# Multipole energy loss of an electron passing a sphere

**Statement.** An electron moves at constant speed $v$ along the straight line $x=b$, $y=0$, $z=vt$ past a neutral sphere of radius $a<b$ centred at the origin. The sphere has a local isotropic permittivity $\varepsilon(\omega)$ relative to vacuum and stands in vacuum. Retardation is left out. Then

$$\frac{dP}{d\omega}=\frac{4\kappa a}{\pi\hbar v^2}\sum_{l=1}^{\infty}\sum_{m=0}^{l}\frac{2-\delta_{m0}}{(l-m)!\,(l+m)!}\left(\frac{\omega a}{v}\right)^{2l}K_m^2\!\left(\frac{\omega b}{v}\right)\operatorname{Im}\alpha_l(\omega),\qquad \alpha_l=\frac{l(\varepsilon-1)}{l\varepsilon+l+1}.$$

For a Drude metal the modes lie at $\omega_l=\omega_p\sqrt{l/(2l+1)}$.

**Conventions.** SI units are used, with $\kappa=e^2/(4\pi\varepsilon_0)$; in Gaussian units $\kappa=e^2$. Time dependence is $e^{-i\omega t}$, so that $f(t)=\int f_\omega e^{-i\omega t}\,d\omega/2\pi$. $K_m$ is the modified Bessel function of the second kind. The associated Legendre functions carry no alternating sign: $P_l^m(u)=(1-u^2)^{m/2}\,d^mP_l/du^m$. The density $dP/d\omega$ is defined for $\omega>0$ through the total energy loss, $W=\int_0^\infty\hbar\omega\,(dP/d\omega)\,d\omega$. It is the loss probability density when energy is handed over in single quanta $\hbar\omega$.

## Problem 1. Response of the sphere

Show that an applied potential $r^lP_l^m(\cos\theta)\cos m\phi$ induces, outside the sphere, the potential $-\alpha_l a^{2l+1}r^{-l-1}P_l^m(\cos\theta)\cos m\phi$.

**Solution.** Laplace's equation and regularity at the origin give the radial factor $Ar^l$ inside. Outside it is $r^l+Br^{-l-1}$, since the induced part must vanish at infinity. Continuity of the potential and of the normal displacement at $r=a$ requires

$$A=1+Ba^{-2l-1},\qquad \varepsilon lA=l-(l+1)Ba^{-2l-1}.$$

Eliminating $A$ gives $Ba^{-2l-1}(l\varepsilon+l+1)=-l(\varepsilon-1)$, hence $B=-\alpha_la^{2l+1}$. For $l=0$ the response vanishes, so the sum starts at $l=1$.

## Problem 2. Multipole field along the path

Let $r_e(t)$ and $\theta_e(t)$ be the polar coordinates of the electron. Show that, for $\omega>0$,

$$G_{lm}(\omega)\equiv\int_{-\infty}^{\infty}dt\,e^{i\omega t}\,\frac{P_l^m(\cos\theta_e)}{r_e^{\,l+1}}=\frac{2\,i^{\,l-m}}{v\,(l-m)!}\left(\frac{\omega}{v}\right)^{l}K_m\!\left(\frac{\omega b}{v}\right).$$

**Solution.** The first step writes the multipole field as a derivative of $1/r$. Let $\partial_+=\partial_x+i\partial_y$. Because $\partial_+(x+iy)=0$,

$$\partial_+^m\frac1r=(-1)^m(2m-1)!!\,\frac{(x+iy)^m}{r^{2m+1}},\qquad (-1)!!=1.$$

Differentiating the generating function $(1-2\eta u+\eta^2)^{-1/2}=\sum_l\eta^lP_l(u)$ $m$ times in $u$ gives

$$(2m-1)!!\,(1-2\eta u+\eta^2)^{-m-1/2}=\sum_{l\ge m}\eta^{\,l-m}\frac{d^mP_l}{du^m}.$$

With $u=\cos\theta$ and $\eta=s/r$, the left side times $r^{-2m-1}$ is $(2m-1)!!\,r^{-2m-1}$ with $z$ shifted to $z-s$. Comparing its Taylor series in $s$ term by term yields

$$\partial_z^{\,l-m}\partial_+^m\frac1r=(-1)^l(l-m)!\,\frac{P_l^m(\cos\theta)\,e^{im\phi}}{r^{l+1}}.$$

The second step is a Fourier transform along $z$. Let $q=\omega/v>0$ and $\rho=\sqrt{x^2+y^2}$. The known transform of $1/r$ is

$$\int_{-\infty}^{\infty}dz\,\frac{e^{iqz}}{r}=2K_0(q\rho).$$

Integration by parts turns each $\partial_z$ into $-iq$. In polar form $\partial_+=e^{i\phi}(\partial_\rho+i\rho^{-1}\partial_\phi)$, and the recurrence $K_m'(x)-mK_m(x)/x=-K_{m+1}(x)$ gives $\partial_+^mK_0(q\rho)=(-q)^mK_m(q\rho)e^{im\phi}$. The signs combine to

$$(-1)^l(-i)^{l-m}(-1)^m=i^{\,l-m}.$$

Setting $\phi=0$, $\rho=b$ and $dt=dz/v$ gives the stated $G_{lm}$.

## Problem 3. From work to the loss formula

Derive $dP/d\omega$ from the work that the electron does against the induced field.

**Solution.** Since $r_e\ge b>a$, the Coulomb potential of the electron at the sphere can be expanded by the addition theorem:

$$\frac{1}{|\mathbf r-\mathbf r_e|}=\sum_{l=0}^{\infty}\sum_{m=0}^{l}c_{lm}\frac{r^l}{r_e^{\,l+1}}P_l^m(\cos\theta)P_l^m(\cos\theta_e)\cos m\phi,\qquad c_{lm}=(2-\delta_{m0})\frac{(l-m)!}{(l+m)!}.$$

Problem 1 turns each term into an induced potential. Multiplied by the electron's charge, it gives the potential energy

$$U_\omega(\mathbf r)=-\kappa\sum_{l,m}c_{lm}\,\alpha_l(\omega)\,a^{2l+1}\,\frac{P_l^m(\cos\theta)\cos m\phi}{r^{l+1}}\,G_{lm}(\omega).$$

The energy lost is $W=\int\mathbf v\cdot\nabla U\,dt$, evaluated on the path. There $dU/dt=\mathbf v\cdot\nabla U+\partial_tU$, and $U$ vanishes at both ends, so $W=-\int\partial_tU\,dt$. The remaining time integral produces $G_{lm}^*$:

$$W=\kappa\sum_{l,m}c_{lm}a^{2l+1}\int_{-\infty}^{\infty}\frac{d\omega}{2\pi}(-i\omega)\,\alpha_l(\omega)\,|G_{lm}(\omega)|^2.$$

Real fields require $\alpha_l(-\omega)=\alpha_l^*(\omega)$ and $G_{lm}(-\omega)=G_{lm}^*(\omega)$. Adding the contributions of $\omega$ and $-\omega$ leaves

$$W=\frac{\kappa}{\pi}\sum_{l,m}c_{lm}a^{2l+1}\int_0^\infty d\omega\,\omega\,\operatorname{Im}\alpha_l\,|G_{lm}|^2.$$

Comparison with the definition of $dP/d\omega$ supplies a factor $1/\hbar$. Inserting $|G_{lm}|^2$ from Problem 2 leaves $(l-m)!/[(l-m)!]^2=1/(l-m)!$, which gives the stated formula.

## Problem 4. Drude modes and their weights

Let $\varepsilon=1-\omega_p^2/[\omega(\omega+i\gamma)]$ with $\gamma>0$. Find the modes, and the energy given to each mode divided by $\hbar\omega_l$ as $\gamma\to0$.

**Solution.** Substitution into $\alpha_l$ gives

$$\alpha_l=\frac{\omega_l^2}{\omega_l^2-\omega^2-i\gamma\omega},\qquad \omega_l=\omega_p\sqrt{\frac{l}{2l+1}}.$$

The frequencies rise from $\omega_p/\sqrt3$ at $l=1$ towards $\omega_p/\sqrt2$ as $l\to\infty$. The imaginary part is

$$\operatorname{Im}\alpha_l=\frac{\omega_l^2\gamma\omega}{(\omega_l^2-\omega^2)^2+\gamma^2\omega^2}.$$

With $u=\omega/\omega_l$ and $g=\gamma/\omega_l$,

$$\int_0^\infty\omega\operatorname{Im}\alpha_l\,d\omega=\omega_l^2\int_0^\infty\frac{g\,du}{(u-1/u)^2+g^2}=\frac{\pi}{2}\omega_l^2.$$

The last step averages the integral with its image under $u\to1/u$ and takes $w=u-1/u$ as the new variable, which leaves half the integral of $g/(w^2+g^2)$ over all real $w$. The weight is independent of $\gamma$, while $\operatorname{Im}\alpha_l\to0$ at every fixed $\omega\ne\omega_l$. Hence $\operatorname{Im}\alpha_l\to(\pi\omega_l/2)\,\delta(\omega-\omega_l)$, and the weight of mode $l$ is

$$P_l=\frac{2\kappa a\omega_l}{\hbar v^2}\sum_{m=0}^{l}\frac{2-\delta_{m0}}{(l-m)!\,(l+m)!}\left(\frac{\omega_la}{v}\right)^{2l}K_m^2\!\left(\frac{\omega_lb}{v}\right).$$

## Problem 5. Grazing beam on a model aluminium sphere

A sphere of diameter 10 nm is treated as a model aluminium particle: a Drude metal with assumed $\hbar\omega_p=$ 15 eV and assumed $\hbar\gamma=$ 1 eV. Electrons of kinetic energy 100 keV pass 1 nm outside its surface. Find the mode energies, the weights $P_l$ for $l=1,2,3$, and the loss density at the dipole energy. Compare the weights with those at $b=$ 12 nm.

**Solution.** The radius is $a=$ 5.00 nm and the impact parameter is $b=$ 6.00 nm. The relativistic kinetic energy gives the speed

$$v=c\sqrt{1-\left(1+\frac{E_{\rm kin}}{m_ec^2}\right)^{-2}},$$

so $v/c=$ 0.548. At the dipole energy $\omega_1a/v=$ 0.400 and $\omega_1b/v=$ 0.480. Problem 4 then gives, for $\gamma\to0$:

| $l$ | $\hbar\omega_l$ (eV) | $P_l$ at $b=$ 6.00 nm | $P_l$ at $b=$ 12 nm |
|---|---|---|---|
| 1 | 8.66 | 0.00675 | 0.00105 |
| 2 | 9.49 | 0.00208 | 1.35 × 10⁻⁴ |
| 3 | 9.82 | 7.50 × 10⁻⁴ | 1.32 × 10⁻⁵ |

At both distances the weight falls from $l=1$ to $l=3$. The ratio $P_3/P_1$ is 0.111 for the grazing beam and 0.0126 for the distant one, so the grazing beam gives the higher multipoles a larger share relative to the dipole.

The impact parameter $b$ runs from 6.00 nm to 12 nm in the plot of the weights $P_l$ for $\gamma\to0$, with the sphere diameter fixed at 10 nm, the electron energy at 100 keV and $\hbar\omega_p$ at 15 eV. All three weights fall with distance, and on the logarithmic scale the fall is steeper for larger $l$, so the curves spread apart.

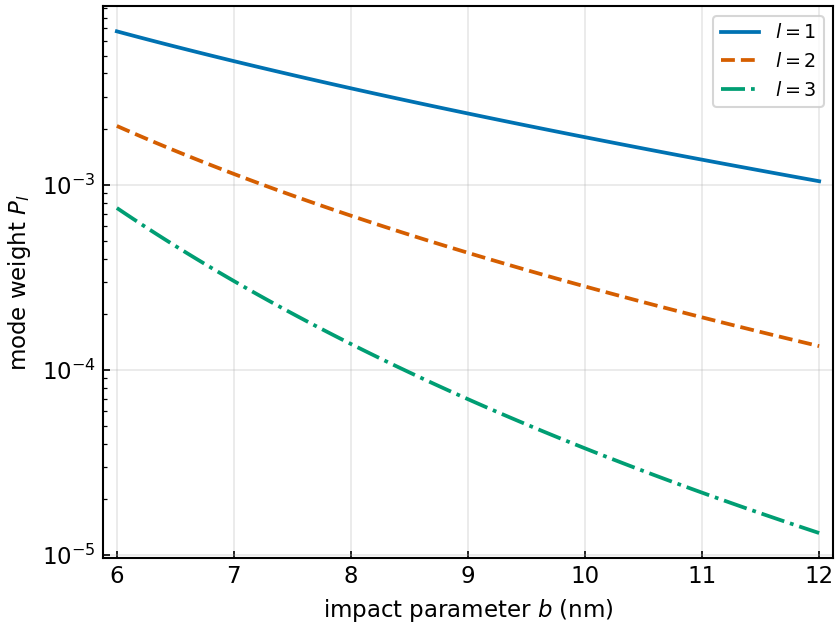

With the assumed damping restored, the density per unit energy is $dP/dE=\hbar^{-1}dP/d\omega$. Summing the loss formula through $l=10$ at $E=\hbar\omega_1$ gives

$$\frac{dP}{dE}=0.00478\ \text{eV}^{-1}.$$

Extending the sum to $l=20$ changes this value by less than a fraction 0.001. The dipole term supplies 89.9 percent of it; the rest comes from the tails of the higher modes. These energies and weights belong to the Drude model with its assumed parameters.